\section*{Question}

An isolated silicon drain is modelled as a circular junction of radius $a$. It collects electrons that an ionising particle has released in the p-type substrate below. Trench oxide surrounds the drain, and the collecting face of the junction and the bottom of the oxide lie in one plane, $z=0$. The silicon fills $z>0$. Let $r$ be the distance from the axis of the disc and $R=\sqrt{r^2+z^2}$ the distance from its centre.

An electron moves by isotropic diffusion with a uniform diffusion coefficient. There is no electric field in $z>0$ and no recombination. The oxide surface reflects electrons, and the disc collects each electron that reaches it. No other collector is present, and collection may take any length of time.

\begin{enumerate}
\item[(a)] State and justify the boundary-value problem for the probability $P(r,z)$ that an electron released at $(r,z)$ is collected. \hfill [5]
\item[(b)] Show by separation in spheroidal coordinates that
\begin{equation}
P=\frac{2}{\pi}\arcsin\frac{2a}{s_1+s_2},\qquad
s_{1,2}=\sqrt{(r\mp a)^2+z^2},
\label{result}
\end{equation}
where the upper sign belongs to $s_1$. \hfill [6]
\item[(c)] Derive the same result from a superposition of Bessel functions. \hfill [8]
\item[(d)] Find $P$ on the axis and far away, and evaluate the collection from a point and from a track along the axis for the data given below. \hfill [4]
\item[(e)] State what each derivation assumes. \hfill [2]
\end{enumerate}

\section*{(a) The boundary-value problem}

\textbf{Interior.} Draw a small sphere around the release point, wholly inside the silicon. Because the diffusion is isotropic, the point of first exit is distributed uniformly over the sphere. No electron is lost inside, and the later fate of the electron depends on the exit point but not on the earlier path. Hence $P$ at the centre equals the mean of $P$ over the sphere. A bounded function with this mean-value property for all small spheres is harmonic:
\begin{equation}
\frac{\partial^2P}{\partial r^2}+\frac1r\frac{\partial P}{\partial r}
+\frac{\partial^2P}{\partial z^2}=0,\qquad z>0.
\label{laplace}
\end{equation}
The diffusion coefficient sets the pace of the motion and drops out of $P$.

\textbf{Surface.} Reflected diffusion in $z>0$ is free diffusion in the whole space with $z$ replaced by $|z|$. The even extension of $P$ is therefore harmonic across the oxide surface, and its normal derivative vanishes there. On the disc collection is certain. Thus
\begin{equation}
P=1\quad(z=0,\ r\le a),\qquad
\frac{\partial P}{\partial z}=0\quad(z=0,\ r>a).
\label{bc}
\end{equation}
The disc satisfies Zaremba's flat-cone criterion at each of its points, the edge included, so $P$ tends continuously to 1 there.

\textbf{Infinity.} An electron released at $R>a$ must cross the hemisphere of radius $a$ before it can reach the disc. The probability of reaching this hemisphere before a larger one of radius $b$ is the harmonic function of $R$ that equals 1 at $R=a$ and 0 at $R=b$,
\begin{equation}
\frac{1/R-1/b}{1/a-1/b}\ \longrightarrow\ \frac aR\qquad(b\to\infty).
\end{equation}
Hence $P\le a/R$, and $P\to0$ as $R\to\infty$.

\textbf{Uniqueness.} Let $w$ be the difference of two bounded solutions that are continuous up to the surface. Its even extension is harmonic outside the disc, vanishes on the disc and tends to zero at infinity. By the maximum principle $w=0$. A function that meets all the conditions is therefore the required probability.

\section*{(b) First derivation: spheroidal coordinates}

Introduce $\zeta\ge0$ and $0\le\xi\le1$ by
\begin{equation}
r=a\sqrt{(1+\zeta^2)(1-\xi^2)},\qquad z=a\zeta\xi .
\label{coords}
\end{equation}
At $\zeta=0$ these give $z=0$ and $r=a\sqrt{1-\xi^2}\le a$, which is the disc. At $\xi=0$ they give $z=0$ and $r=a\sqrt{1+\zeta^2}\ge a$, which is the oxide surface. Infinity corresponds to $\zeta\to\infty$.

The coordinates are orthogonal. Differentiation of (\ref{coords}) gives the scale factors
\begin{equation}
h_\zeta=a\sqrt{\frac{\zeta^2+\xi^2}{1+\zeta^2}},\qquad
h_\xi=a\sqrt{\frac{\zeta^2+\xi^2}{1-\xi^2}},\qquad
h_\varphi=r .
\end{equation}
For a function of $\zeta$ alone, Laplace's equation is
\begin{equation}
\frac{\partial}{\partial\zeta}\left(\frac{h_\xi h_\varphi}{h_\zeta}
\frac{dP}{d\zeta}\right)=0,\qquad
\frac{h_\xi h_\varphi}{h_\zeta}=a(1+\zeta^2).
\end{equation}
Two integrations, with $P=1$ at $\zeta=0$, give
\begin{equation}
(1+\zeta^2)\frac{dP}{d\zeta}=C,\qquad P=1+C\arctan\zeta .
\end{equation}
The condition $P\to0$ for $\zeta\to\infty$ requires $C=-2/\pi$. Therefore
\begin{equation}
P=1-\frac2\pi\arctan\zeta
=\frac2\pi\arcsin\frac1{\sqrt{1+\zeta^2}} .
\label{pzeta}
\end{equation}
On the oxide surface the normal direction is that of $\xi$. Since $P$ does not depend on $\xi$, the reflecting condition is met.

It remains to eliminate $\zeta$. From (\ref{coords}), $r^2+z^2=a^2(1+\zeta^2-\xi^2)$, so
\begin{equation}
s_{1,2}^2=r^2+z^2+a^2\mp2ar
=a^2\left(\sqrt{1+\zeta^2}\mp\sqrt{1-\xi^2}\right)^2 .
\end{equation}
Both brackets are non-negative because $\sqrt{1+\zeta^2}\ge1\ge\sqrt{1-\xi^2}$. Taking roots and adding,
\begin{equation}
s_1+s_2=2a\sqrt{1+\zeta^2}.
\label{ssum}
\end{equation}
Substitution of (\ref{ssum}) into (\ref{pzeta}) gives (\ref{result}). The function is continuous up to the surface and meets every condition of part (a), so it is the solution.

\section*{(c) Second derivation: Bessel superposition}

\textbf{Trial form.} For each $k>0$ the function $J_0(kr)e^{-kz}$ satisfies (\ref{laplace}). Write
\begin{equation}
P=\int_0^\infty A(k)J_0(kr)e^{-kz}\,dk,\qquad
A(k)=\int_0^a\phi(t)\cos(kt)\,dt,
\label{hankel}
\end{equation}
with a smooth function $\phi$ still to be found.

\textbf{The integral needed.} For $p>0$, insert $J_0(kr)=\pi^{-1}\int_0^\pi e^{ikr\cos\theta}d\theta$ and integrate over $k$:
\begin{equation}
\int_0^\infty e^{-pk}J_0(kr)\,dk
=\frac1\pi\int_0^\pi\frac{p\,d\theta}{p^2+r^2\cos^2\theta}
=\frac1{\sqrt{p^2+r^2}} .
\label{lipschitz}
\end{equation}
The part odd in $\cos\theta$ has integrated to zero. Both ends of (\ref{lipschitz}) are analytic for $\mathrm{Re}\,p>0$, so they agree there, with the root of positive real part. Put $p=z+it$ and define
\begin{equation}
g(t)=\frac1{\sqrt{r^2+(z+it)^2}} .
\end{equation}
The real and imaginary parts of (\ref{lipschitz}) are
\begin{equation}
\int_0^\infty e^{-kz}\cos(kt)J_0(kr)\,dk=\mathrm{Re}\,g,\qquad
\int_0^\infty e^{-kz}\sin(kt)J_0(kr)\,dk=-\mathrm{Im}\,g .
\end{equation}
As $z\to0^+$, $g\to1/\sqrt{r^2-t^2}$ for $t<r$ and $g\to-i/\sqrt{t^2-r^2}$ for $t>r$.

\textbf{Reflecting condition.} Integration by parts gives
\begin{equation}
kA(k)=\phi(a)\sin(ka)-\int_0^a\phi'(t)\sin(kt)\,dt,
\end{equation}
and hence
\begin{equation}
-\frac{\partial P}{\partial z}
=-\phi(a)\,\mathrm{Im}\,g(a)+\int_0^a\phi'(t)\,\mathrm{Im}\,g(t)\,dt .
\end{equation}
For $r>a$ each $t$ in this expression is smaller than $r$, so $\mathrm{Im}\,g\to0$ as $z\to0^+$. The reflecting condition holds for any smooth $\phi$.

\textbf{Collecting condition.} For $z>0$ the order of integration in (\ref{hankel}) may be exchanged, which gives
\begin{equation}
P=\int_0^a\phi(t)\,\mathrm{Re}\,g(t)\,dt .
\label{pg}
\end{equation}
Since $|g|\le[(t+r)|t-r|]^{-1/2}$ is integrable for $r>0$, the limit $z\to0^+$ may be taken under the integral. For $0<r<a$ the part $t>r$ drops out, and $P=1$ becomes the Abel equation
\begin{equation}
\int_0^r\frac{\phi(t)}{\sqrt{r^2-t^2}}\,dt=1 .
\label{abel}
\end{equation}
The substitution $t=r\sin\theta$ shows that a constant $\phi$ gives $\pi\phi/2$ on the left. Thus $\phi=2/\pi$ and
\begin{equation}
P=\frac2\pi\int_0^\infty\frac{\sin(ka)}k J_0(kr)e^{-kz}\,dk .
\label{bessel}
\end{equation}

\textbf{Closed form.} For $r>0$,
\begin{equation}
\frac{d}{dt}\,\mathrm{arsinh}\,\frac{z+it}{r}=i\,g(t).
\end{equation}
Since $\mathrm{Re}\,g=\mathrm{Im}(ig)$ and the inverse function is real at $t=0$, equation (\ref{pg}) gives
\begin{equation}
P=\frac2\pi v,\qquad u+iv=\mathrm{arsinh}\,\frac{z+ia}{r},
\qquad 0<v<\frac\pi2 .
\label{uv}
\end{equation}
The imaginary part of $\sinh(u+iv)=(z+ia)/r$ is $\cosh u\,\sin v=a/r$. Moreover,
\begin{align}
|\sinh(u+iv)\pm i|^2
&=\sinh^2u\cos^2v+(\cosh u\sin v\pm1)^2 \nonumber\\
&=(\cosh u\pm\sin v)^2 .
\end{align}
The left side is also $[z^2+(a\pm r)^2]/r^2$. Hence $s_2/r=\cosh u+\sin v$ and $s_1/r=\cosh u-\sin v$, so that $s_1+s_2=2r\cosh u$. Therefore
\begin{equation}
\sin v=\frac{a}{r\cosh u}=\frac{2a}{s_1+s_2},
\end{equation}
and (\ref{uv}) becomes (\ref{result}). Continuity supplies the values on the axis and at the edge of the disc. The closed form also tends to zero at infinity, so all conditions of part (a) are met.

\section*{(d) Limits and evaluation}

\textbf{On the axis.} At $r=0$, $s_1=s_2=\sqrt{a^2+z^2}$, and
\begin{equation}
P(0,z)=\frac2\pi\arcsin\frac a{\sqrt{a^2+z^2}}
=\frac2\pi\arctan\frac az .
\label{axis}
\end{equation}
An electron released on the axis at depth $z=a$ is collected with probability $1/2$.

\textbf{Far away.} For $R\gg a$, expansion of the roots gives $s_{1,2}=R\mp ar/R+O(a^2/R)$. The linear terms cancel in the sum, and
\begin{equation}
P=\frac{2a}{\pi R}\left[1+O\!\left(\frac{a^2}{R^2}\right)\right].
\label{far}
\end{equation}

\textbf{Point release.} The given radius is $a=$ 500 nm, and the given release point has $r=$ 1000 nm and $z=$ 1000 nm. The distances to be inserted are $s_1=$ 1120 nm and $s_2=$ 1800 nm. Equation (\ref{result}) gives $P=$ 0.222. The leading term of (\ref{far}) gives 0.225 at the same point.

A sharp drop of $P$ at the edge of the disc appears only for release at the surface; deeper down, $P$ falls smoothly with $r$. The figure shows equation (\ref{result}) against $r$ for $a=$ 500 nm and release depths $z=0$, 250, 500 and 1000 nm. The curves draw together at large $r$, where the depth of release matters less.

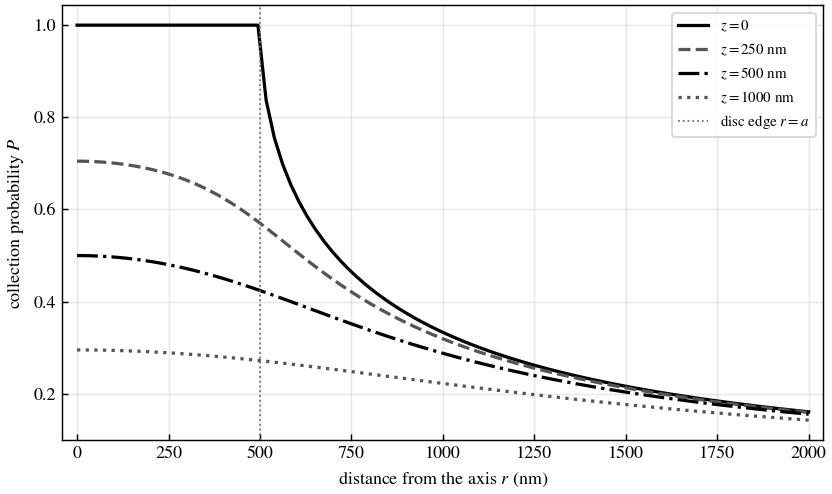

\textbf{Track along the axis.} Let a track release electrons uniformly from $z=0$ to $z=L$, and let each electron diffuse as stated in the question. By linearity of the mean, the expected collected charge equals the charge released in a length
\begin{equation}
\Lambda=\int_0^LP(0,z)\,dz
=\frac2\pi\left[L\arctan\frac aL+\frac a2\ln\!\left(1+\frac{L^2}{a^2}\right)\right].
\label{track}
\end{equation}
The antiderivative used is $z\arctan(a/z)+(a/2)\ln(a^2+z^2)$. For the given track length $L=$ 10000 nm, $\Lambda=$ 1270 nm. The expected collected fraction of the released charge is $\Lambda/L=$ 0.127.

\section*{(e) What each derivation assumes}

\textbf{Both derivations} use the boundary-value problem of part (a). Its premises are a circular, fully collecting disc coplanar with a reflecting surface, a half-space of silicon, isotropic field-free diffusion without recombination, no other collector and unlimited collection time. Both identify the function found with $P$ through the uniqueness argument.

\textbf{The first derivation} also assumes that $P$ depends on $\zeta$ alone. The constant value on the disc permits this: $\xi$ varies along the disc, so a boundary value that varied with $r$ would require a dependence on $\xi$. The solution found then justifies the assumption through uniqueness.

\textbf{The second derivation} assumes the superposition (\ref{hankel}) with a smooth $\phi$ on $0\le t\le a$. This form secures the reflecting condition before the value on the disc is used. That value enters through the right side of (\ref{abel}), and the constant $\phi$ obtained there confirms the assumed smoothness. No spheroidal coordinates and no separation in them are used.